**Logarithmic overetch into a graded boron etch stop: the effect of a finite boron plateau**

**Statement**

A silicon etch front moves in the +x direction into a boron-doped layer. Let N₀ be the critical concentration, x = 0 the plane where the exponential edge N₀ exp(x/L) equals N₀, and R₀ (N/N₀)⁻⁴ the local etch rate. If the exponential rise continues at every depth the front reaches, then the front, starting from x = 0 at t = 0, stands at

x₀(t) = (L/4) ln(1 + τ), with τ = 4R₀t/L.  (1)

The assumption examined here is the unlimited exponential rise. Let the edge instead bend over into a plateau of concentration Nₚ, where the etch rate is

Rₚ = ρR₀, with ρ = (N₀/Nₚ)⁴.

For the smooth profile defined in (4), the first correction to the front position is

δ₁(t) = Rₚt (2 + τ) / [2(1 + τ)],  (2)

which tends to Rₚt/2 for τ ≫ 1. While Rₚt ≪ L also holds, the front is deeper than (1) says by about half the depth that the plateau rate would remove in the same time. At late times the advance becomes linear in t, with slope Rₚ.

A membrane whose far face lies a distance h₀ beyond x = 0 has the thickness h = h₀ − x(t). Its dependence on overetch time is therefore logarithmic while τ ≫ 1 and Rₚt ≪ L, and linear once the front moves through the plateau.

**Premises**

The front is planar, temperature and etchant composition are constant, and the rate depends on the boron concentration at the front. The power law is used at all concentrations from x = 0 onward. The plateau extends beyond the greatest depth considered.

**Where the assumption enters**

With N = N₀ exp(x/L), the front obeys dx/dt = R₀ exp(−4x/L). Separation of variables gives

∫₀ˣ exp(4x′/L) dx′ = (L/4)[exp(4x/L) − 1] = R₀t,  (3)

and solving for x gives (1). The assumption sits in the integrand of (3): the time spent per unit depth grows by a factor e⁴ for each further length L, without limit.

Equation (1) also shows when this must fail. The concentration it requires at the front is N₀(1 + τ)^(1/4). This reaches Nₚ at

tₚ = (L/4Rₚ)(1 − ρ).

Beyond tₚ, the law relies on more boron than the layer contains.

**Proof of the correction**

*The profile.* A smooth passage from the edge to the plateau is

N(x) = N₀ exp(x/L) / [1 + ρ exp(4x/L)]^(1/4).  (4)

It approaches the exponential where ρ exp(4x/L) ≪ 1 and tends to Nₚ at large x. At x = 0 it lies below N₀ by the factor (1 + ρ)^(−1/4), so x = 0 remains defined by the extrapolated exponential. Raising (4) to the power −4 gives (N/N₀)⁻⁴ = exp(−4x/L) + ρ, and hence

dx/dt = R₀ exp(−4x/L) + Rₚ.  (5)

*First order.* Put x = x₀ + δ in (5) and keep terms of first order in ρ. Since exp(−4x₀/L) = 1/(1 + τ),

dδ/dt = −(4R₀/L) δ/(1 + τ) + Rₚ.

The first term on the right is a feedback: extra advance brings the front into higher boron concentration, which slows it. Multiplication by 1 + τ turns the equation into

d[(1 + τ)δ]/dt = Rₚ(1 + τ).

With δ(0) = 0, integration gives (1 + τ)δ = Rₚt(1 + τ/2), which is (2).

*Full solution.* Let E = exp(4x/L). Equation (5) becomes dE/dτ = 1 + ρE with E = 1 at τ = 0. Its solution is E = [(1 + ρ) exp(ρτ) − 1]/ρ, so

x(t) = (L/4) ln{[(1 + ρ) exp(4Rₚt/L) − 1]/ρ}.  (6)

For large t the exponential dominates the bracket, and dx/dt tends to Rₚ.

*Next term.* Write z = ρτ = 4Rₚt/L and let ρ → 0 at fixed z. Then (6) minus (1) tends to

(L/4) ln[(eᶻ − 1)/z] = Rₚt/2 + (L/4) ln[sinh(z/2)/(z/2)].

The last logarithm begins with z²/24, so the second correction begins with Rₚ²t²/(6L). Its ratio to the first is Rₚt/(3L). This ratio measures when the first correction suffices.

**Size for a 10 nm edge in TMAH**

The edge length is L = 10 nm per e-fold. The other parameters define a model of an epitaxial boron layer in TMAH: an assumed rate R₀ = 8 nm/s, an assumed critical concentration N₀ = 3 × 10¹⁹ cm⁻³ and an assumed plateau Nₚ = 1.5 × 10²⁰ cm⁻³. They give ρ = 0.00160, a plateau rate Rₚ = 0.0128 nm/s and tₚ = 195 s.

Front positions, with t counted from the passage of x = 0:

- t = 60 s: law (1) gives 13.2 nm; first correction (2), 0.386 nm; their sum, 13.5 nm; full solution (6), 13.6 nm.
- t = 180 s: law (1) gives 15.9 nm; first correction (2), 1.15 nm; their sum, 17.0 nm; full solution (6), 17.1 nm.
- t = 600 s: law (1) gives 18.9 nm; first correction (2), 3.84 nm; their sum, 22.7 nm; full solution (6), 23.7 nm.

The first correction is 2.9 per cent of the logarithmic advance at 60 s and 20 per cent at 600 s. The ratio Rₚt/(3L) rises from 0.026 to 0.26 between these times. At 600 s law (1) would need a boron concentration of 1.99 × 10²⁰ cm⁻³ at the front, which exceeds the plateau.

The effect on thickness control appears when the overetch is extended from 600 s to twice that time. Law (1) predicts a further loss of 1.73 nm of membrane; the full solution gives 7.79 nm.

The plot below shows the front position against overetch time, on a logarithmic time axis, for L = 10 nm, R₀ = 8 nm/s, N₀ = 3 × 10¹⁹ cm⁻³ and Nₚ = 1.5 × 10²⁰ cm⁻³. Law (1) is nearly a straight line, from which the full solution bends upward ever more steeply. The first correction follows the full solution closely up to about tₚ and falls visibly short of it at later times.

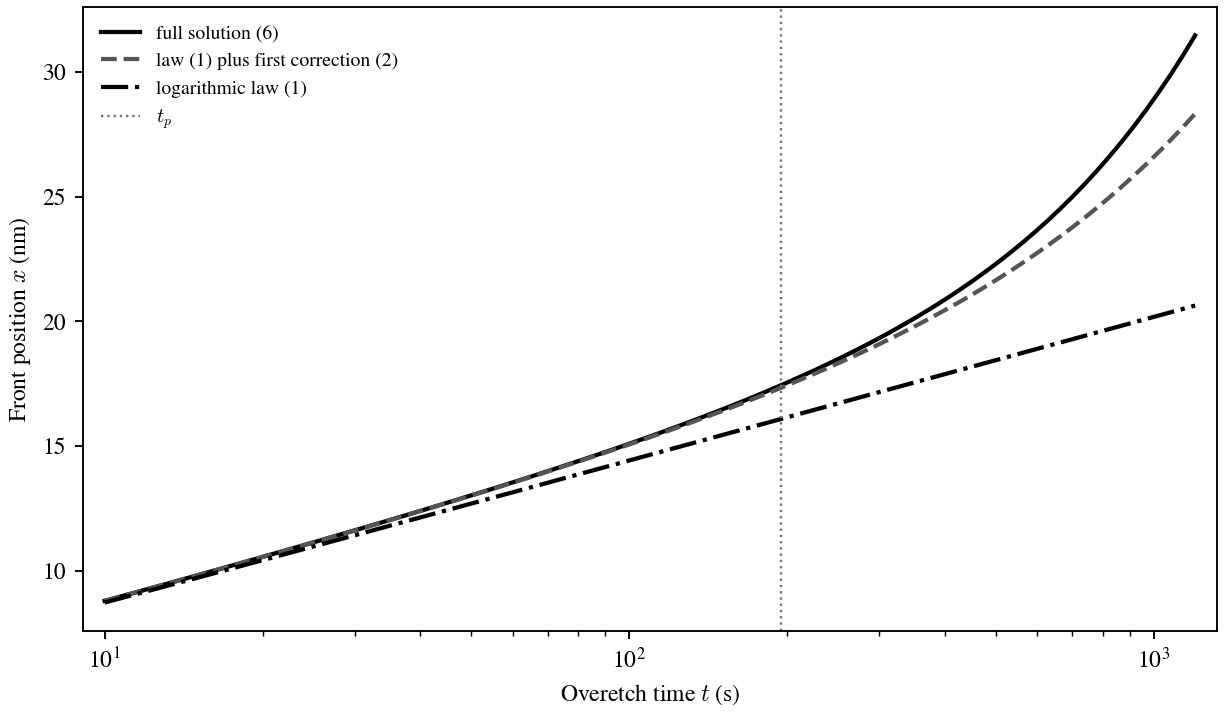

**Dependence on the plateau and its corner**

Because Rₚ is proportional to Nₚ⁻⁴, doubling Nₚ at fixed N₀, R₀ and L divides the first correction by 16.

The coefficient in (2) belongs to the smooth profile (4). If the exponential instead meets the plateau at a sharp corner, (1) holds without correction up to tₚ. After that,

x = L ln(Nₚ/N₀) + Rₚ(t − tₚ).  (7)

At late times the smooth profile puts the front deeper than (7) by (L/4)[1 − ρ + ln(1 + ρ)], which is 2.50 nm in the model. At 600 s, (7) gives 21.3 nm. The corner shape thus changes the position by a bounded amount, while both profiles lead to the same final rate Rₚ.